# Gibbs–Thomson shift for a concentrated matrix and for a compound precipitate

## Conventions

I consider a binary A–B wiring-metal line at uniform temperature $T$. The matrix is phase $\alpha$, and a spherical precipitate of radius $r$ is phase $\beta$. The variable $x$ is the mole fraction of solute B. $G_\alpha(x)$ and $G_\beta(x)$ are Gibbs energies per mole of atoms at the matrix pressure $P$, and primes denote derivatives with respect to $x$. $R$ is the gas constant. $V$ is the volume of $\beta$ per mole of atoms, taken at the precipitate composition.

The interface energy $\gamma$ is isotropic and independent of radius and composition. The interface holds no excess atoms, and there is no elastic misfit stress. At a flat interface the two phases coexist at $x_\alpha$ and $x_\beta$, with $x_\alpha\neq x_\beta$, $G_\alpha''(x_\alpha)>0$ and, where $\beta$ has a range of composition, $G_\beta''(x_\beta)>0$. The shifts $dx_\alpha$ and $dx_\beta$ are the changes from these flat-interface values, to first order in $1/r$.

I want three results:

$$dx_\alpha=\frac{2\gamma V}{r\,(x_\beta-x_\alpha)\,G_\alpha''},\tag{1}$$

$$G_\beta''\,dx_\beta=G_\alpha''\,dx_\alpha\quad\text{(equal partial molar volumes in }\beta),\tag{2}$$

$$\ln\frac{x}{x_e}=\frac{2\gamma V}{x_\beta\,r\,RT}\quad\text{(dilute matrix, compound }\beta).\tag{3}$$

In (3), $x_e$ is the matrix composition at a flat interface and $x$ the one at radius $r$.

## Route 1: the common tangent with a raised precipitate curve

**The raised curve.** The Young–Laplace law puts the inside of the sphere at pressure $P+2\gamma/r$. Since $(\partial G_\beta/\partial P)_{T,x}=V_\beta(x)$, an incompressible precipitate has the Gibbs energy

$$\tilde G_\beta(x)=G_\beta(x)+\frac{2\gamma}{r}V_\beta(x).$$

Chemical equilibrium requires equal chemical potentials of A and of B, with each phase taken at its own pressure. The intercepts of a tangent at $x=0$ and $x=1$ are these potentials, so one straight line touches both $G_\alpha$ and $\tilde G_\beta$.

**The two conditions.** Let the contact points be $a$ in the matrix and $b$ in the precipitate. Equal slopes give

$$G_\alpha'(a)=G_\beta'(b)+\frac{2\gamma}{r}V_\beta'(b).\tag{4}$$

The matrix tangent, continued to $b$, must meet the raised curve there:

$$G_\alpha(a)+(b-a)\,G_\alpha'(a)=G_\beta(b)+\frac{2\gamma}{r}V_\beta(b).\tag{5}$$

**The matrix shift.** I expand (5) about the flat-interface state. The left side changes by

$$G_\alpha'dx_\alpha+(dx_\beta-dx_\alpha)G_\alpha'+(x_\beta-x_\alpha)G_\alpha''dx_\alpha
=G_\alpha'dx_\beta+(x_\beta-x_\alpha)G_\alpha''dx_\alpha .$$

The right side changes by $G_\beta'dx_\beta+2\gamma V/r$. At the flat interface $G_\alpha'=G_\beta'$, so the terms in $dx_\beta$ cancel and

$$(x_\beta-x_\alpha)\,G_\alpha''\,dx_\alpha=\frac{2\gamma V}{r}.$$

This is (1). The curvature of $G_\beta$ has dropped out, and so has the way in which $V_\beta$ varies with composition. The sign of $dx_\alpha$ is that of $x_\beta-x_\alpha$: a solute-rich precipitate raises the solute content of the matrix beside it, and a solute-poor one lowers it.

**The precipitate shift.** I expand (4) to the same order. With partial molar volumes $v_A$ and $v_B$ in $\beta$, $V_\beta'=v_B-v_A$, and

$$G_\beta''\,dx_\beta=G_\alpha''\,dx_\alpha-\frac{2\gamma}{r}(v_B-v_A).\tag{6}$$

For $v_A=v_B$ the raised curve is displaced without a change of slope, and (6) becomes (2). A larger $G_\beta''$ then means a smaller $dx_\beta$, which tends to zero as $G_\beta''\to\infty$.

**The compound.** A compound of fixed composition $x_\beta$ is a single point in the diagram, so condition (4) is absent. Condition (5) remains with $b=x_\beta$: the matrix tangent must pass through the raised point. The height of that tangent at $x_\beta$ is $H(x)=G_\alpha(x)+(x_\beta-x)G_\alpha'(x)$, and differentiation gives

$$\frac{dH}{dx}=(x_\beta-x)\,G_\alpha''(x).$$

The finite shift from $x_e$ to $x$ therefore obeys

$$\int_{x_e}^{x}(x_\beta-\xi)\,G_\alpha''(\xi)\,d\xi=\frac{2\gamma V}{r}.\tag{7}$$

In a matrix where the solute obeys Henry's law and the solvent Raoult's law, $G_\alpha''=RT/[\xi(1-\xi)]$. The integrand divided by $RT$ splits into

$$\frac{x_\beta-\xi}{\xi(1-\xi)}=\frac{x_\beta}{\xi}-\frac{1-x_\beta}{1-\xi},$$

and (7) becomes

$$x_\beta\ln\frac{x}{x_e}+(1-x_\beta)\ln\frac{1-x}{1-x_e}=\frac{2\gamma V}{r\,RT}.\tag{8}$$

I now let $x_e\to0$ at a fixed ratio $x/x_e$. The second logarithm vanishes, and division by $x_\beta$ gives (3).

**A concentrated model matrix.** To see how far (1) departs from the dilute rule, I take a model line at 650 K with assumed $\gamma=$ 0.3 J/m² and assumed $V=$ 10 cm³/mol. The matrix is a regular solution. With $g=G_\alpha/RT$ and terms linear in $x$ subtracted from both phases alike, which leaves the contact compositions unchanged,

$$g(x)=x\ln x+(1-x)\ln(1-x)+\omega x(1-x),\qquad g''=\frac{1}{x(1-x)}-2\omega .$$

I assume $\omega=$ 1.2 and a flat-interface matrix composition $x_\alpha=$ 0.15. The precipitate has $x_\beta=1/3$ at the flat interface, equal partial molar volumes, and a parabolic Gibbs energy of assumed curvature $G_\beta''/RT=\kappa=$ 40.

With $s_0=g'(x_\alpha)$ and $m_0=g(x_\alpha)+(x_\beta-x_\alpha)s_0$, equality of slopes gives $b-x_\beta=[g'(a)-s_0]/\kappa$. Insertion in (5) leaves one equation for the matrix composition $a$:

$$g(a)+(x_\beta-a)\,g'(a)-m_0+\frac{[g'(a)-s_0]^2}{2\kappa}=\frac{2\gamma V}{r\,RT}.\tag{9}$$

I solve (9) numerically and compare its root with the linear result:

| $r$ (nm) | $dx_\alpha$ from (1) | $a-x_\alpha$ from (9) | $dx_\beta$ from (2) |
|---|---|---|---|
| 50 | 0.0223 | 0.0261 | 0.00303 |
| 100 | 0.0111 | 0.0120 | 0.00151 |
| 200 | 0.00556 | 0.00577 | 7.57 × 10⁻⁴ |

In each row the root of (9) exceeds the linear shift. The linearised form of (3), used with $x_e=x_\alpha$, would give $x_\alpha\,2\gamma V/(x_\beta rRT)$. The ratio of (1) to this estimate is

$$\frac{(1-x_\alpha)\,x_\beta}{(x_\beta-x_\alpha)\,\Phi},\qquad \Phi=\frac{x_\alpha(1-x_\alpha)G_\alpha''}{RT}.$$

For the model $\Phi=$ 0.694 and the ratio is 2.23. Three changes lead from the estimate to (1): the composition difference $x_\beta-x_\alpha$ replaces $x_\beta$, the product $x_\alpha(1-x_\alpha)$ replaces $x_\alpha$, and the thermodynamic factor $\Phi$ replaces 1 in the denominator.

The root of (9) rises increasingly above the linear shift (1) as the radius falls. The figure shows both against $r$, together with the estimate from the linearised form of (3), at $T=$ 650 K with $\gamma=$ 0.3 J/m², $V=$ 10 cm³/mol, $\omega=$ 1.2, $x_\alpha=$ 0.15, $x_\beta=1/3$ and $\kappa=$ 40 held fixed. The estimate lies below the other two curves over the whole range.

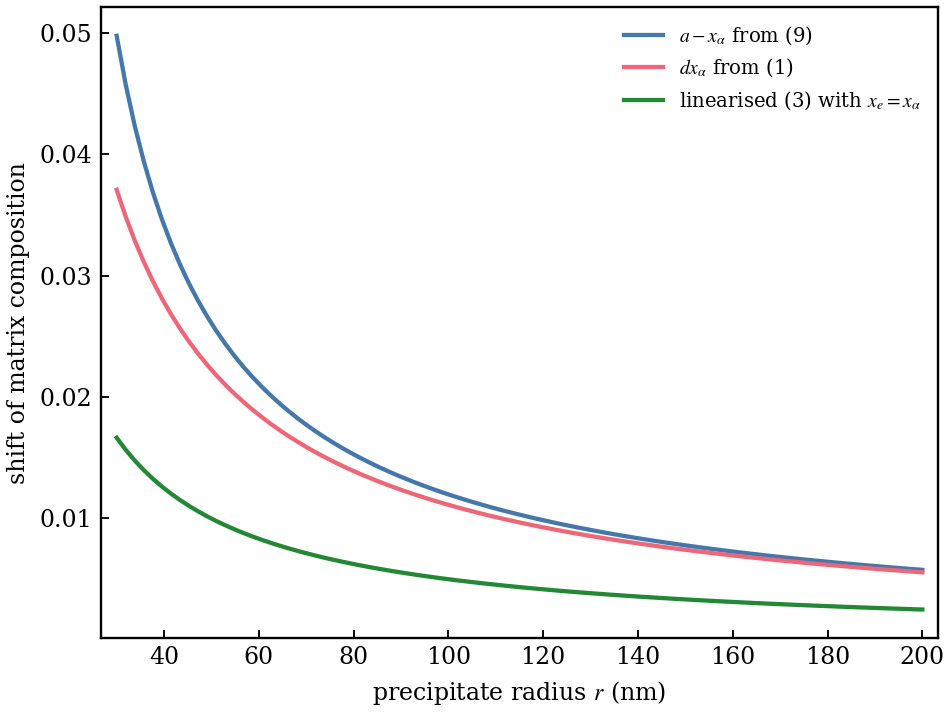

## Route 2: stationary free energy of a closed system

This route starts again from the conventions. It uses neither a pressure inside the precipitate nor a tangent.

**The potential.** I enclose $N_A$ and $N_B$ moles at fixed $T$ and external pressure $P$. Of these, $n_A$ and $n_B$ moles are in the sphere. The potential that is stationary at equilibrium is the Helmholtz energy of the whole plus $P$ times the total volume. For an incompressible $\beta$ the Helmholtz energy is its Gibbs energy at $P$ minus $P$ times its volume. The potential is therefore

$$\Psi=G^{\alpha}(N_A-n_A,N_B-n_B)+G^{\beta}(n_A,n_B)+\gamma\,\mathcal A ,$$

where $G^\alpha$ and $G^\beta$ are total Gibbs energies at $P$ and $\mathcal A$ is the area of the sphere.

**The area term.** With $\mathcal A=4\pi r^2$ and volume $\mathcal V=4\pi r^3/3$,

$$\frac{d\mathcal A}{d\mathcal V}=\frac{8\pi r\,dr}{4\pi r^2\,dr}=\frac{2}{r}.$$

One mole of species $i$ added to $\beta$ increases $\mathcal V$ by its partial molar volume $v_i$. Setting $\partial\Psi/\partial n_i=0$ gives

$$\mu_i^{\alpha}=\mu_i^{\beta}+\frac{2\gamma v_i}{r},\qquad i=A,B,\tag{10}$$

with both chemical potentials evaluated at $P$.

**Elimination by Gibbs–Duhem.** At a flat interface $\mu_i^\alpha=\mu_i^\beta$. To first order in $1/r$, the changes from that state obey

$$d\mu_i^{\alpha}-d\mu_i^{\beta}=\frac{2\gamma v_i}{r}.\tag{11}$$

At fixed $T$ and $P$ the Gibbs–Duhem relation in either phase is $(1-x)\,d\mu_A+x\,d\mu_B=0$. Since $G'=\mu_B-\mu_A$, I also have $d\mu_B-d\mu_A=G''dx$. These two equations give

$$d\mu_A=-x\,G''dx,\qquad d\mu_B=(1-x)\,G''dx.\tag{12}$$

I multiply (11) for A by $1-x_\beta$ and for B by $x_\beta$, and add. The $\beta$ terms vanish by Gibbs–Duhem. The volumes add up to $V$. By (12) the $\alpha$ terms give

$$[-(1-x_\beta)x_\alpha+x_\beta(1-x_\alpha)]\,G_\alpha''dx_\alpha=(x_\beta-x_\alpha)\,G_\alpha''dx_\alpha=\frac{2\gamma V}{r},$$

which is (1).

Next I weight (11) with the matrix composition, $1-x_\alpha$ and $x_\alpha$. Now the $\alpha$ terms vanish, and (12) applied to $\beta$ gives

$$(x_\beta-x_\alpha)\,G_\beta''\,dx_\beta=\frac{2\gamma}{r}\left[(1-x_\alpha)v_A+x_\alpha v_B\right].\tag{13}$$

For $v_A=v_B=V$ the right side is $2\gamma V/r$, the same as for the matrix, and (2) follows. For unequal volumes the bracket equals $V-(x_\beta-x_\alpha)(v_B-v_A)$, so (13) agrees with (6).

**The compound as a reaction.** Let $\beta$ be $\mathrm A_p\mathrm B_q$, with Gibbs energy $G_f$ and volume $V_f$ per mole of formula units. The variable is now the amount $n$ of formula units, and A and B leave the matrix in the ratio $p:q$. Stationarity reads

$$\frac{d\Psi}{dn}=G_f-p\,\mu_A^{\alpha}-q\,\mu_B^{\alpha}+\frac{2\gamma V_f}{r}=0.\tag{14}$$

I subtract the flat-interface condition $p\,\mu_A^\alpha+q\,\mu_B^\alpha=G_f$. For a Henrian solute $\mu_B^\alpha$ changes by $RT\ln(x/x_e)$. The Raoultian solvent changes by $RT\ln[(1-x)/(1-x_e)]$. The result is a solubility product that depends on radius:

$$\frac{(1-x)^p\,x^q}{(1-x_e)^p\,x_e^q}=\exp\!\left(\frac{2\gamma V_f}{r\,RT}\right).\tag{15}$$

In the limit $x_e\to0$ at fixed $x/x_e$ the solvent factors tend to 1, and

$$\ln\frac{x}{x_e}=\frac{2\gamma V_f}{q\,r\,RT}.$$

A formula unit has $p+q$ atoms, so $V_f=(p+q)V$, while $x_\beta=q/(p+q)$. Hence $V_f/q=V/x_\beta$, and this is (3). The volume that enters is the precipitate volume per mole of solute.

**The next term in the solute content.** I write $\Gamma=2\gamma V/(x_\beta rRT)$. The logarithm of (15), divided by $q$, expands to first order in $x_e$ as

$$\ln\frac{x}{x_e}=\Gamma+\frac{1-x_\beta}{x_\beta}\,x_e\left(e^{\Gamma}-1\right).\tag{16}$$

The correction is positive, because the solvent potential falls as solute is added and the solute potential must make up the difference.

**A dilute model line.** I keep the temperature, $\gamma$ and $V$ of the first model, and take a compound $\mathrm A_2\mathrm B$ with assumed $x_e=$ 0.005. The capillary length $2\gamma V/(x_\beta RT)$ is 3.33 nm. The ratios $x/x_e$ are:

| $r$ (nm) | linear, $1+\Gamma$ | (3), $e^\Gamma$ | (15), solved for $x$ |
|---|---|---|---|
| 5 | 1.666 | 1.947 | 1.966 |
| 10 | 1.333 | 1.395 | 1.401 |
| 20 | 1.167 | 1.181 | 1.183 |

At $r=$ 10 nm, (3) gives a matrix composition of 0.00698 beside the particle.

**What kind of stationary point.** I hold the matrix composition fixed, as for a matrix much larger than the particle. Then (14) gives

$$\frac{d^2\Psi}{dn^2}=-\frac{2\gamma V_f}{r^2}\frac{dr}{dn}<0 .$$

The stationary point is a maximum. A particle larger than the equilibrium radius lowers $\Psi$ by growing, and a smaller one lowers it by dissolving. For two particles in the dilute matrix, (3) puts the higher solute content beside the smaller one. Since $\mu_B^\alpha$ rises with $x$, moving solute through the matrix from the smaller to the larger particle lowers the free energy, which is the driving force of ripening.

## What each route assumes

**Both routes** use the premises set out under the conventions: a sphere, uniform temperature, constant isotropic $\gamma$, no interfacial excess of atoms and no misfit stress. Both take local equilibrium at the interface for A and for B. Results (1) and (2) are first order in $1/r$. Result (2) also needs a precipitate with a range of composition and equal partial molar volumes. Result (3) keeps the full logarithm, but needs a Henrian solute, fixed precipitate composition and the limit of small solute content.

**Route 1** assumes mechanical equilibrium in the form of the Young–Laplace law, and a hydrostatic state inside the precipitate. It then assigns each phase its own pressure. Incompressibility enters through the term $2\gamma V_\beta/r$. Compressibility of $\beta$ would alter $\tilde G_\beta$ at order $1/r^2$, so (1) and (2) survive without that premise, whereas the finite-shift equations (7) and (8) use it.

**Route 2** assumes a closed system at fixed $T$ and external $P$, whose potential $\Psi$ is stationary under transfer of atoms. Here incompressibility allows the precipitate's free energy to be written at $P$. The shape enters through $d\mathcal A/d\mathcal V=2/r$, with the particle kept spherical during the variation. The first-order shifts rest on the Gibbs–Duhem relation in both phases. The compound result needs it in neither, because (14) involves one variable and the matrix potentials are given by the laws of Henry and Raoult.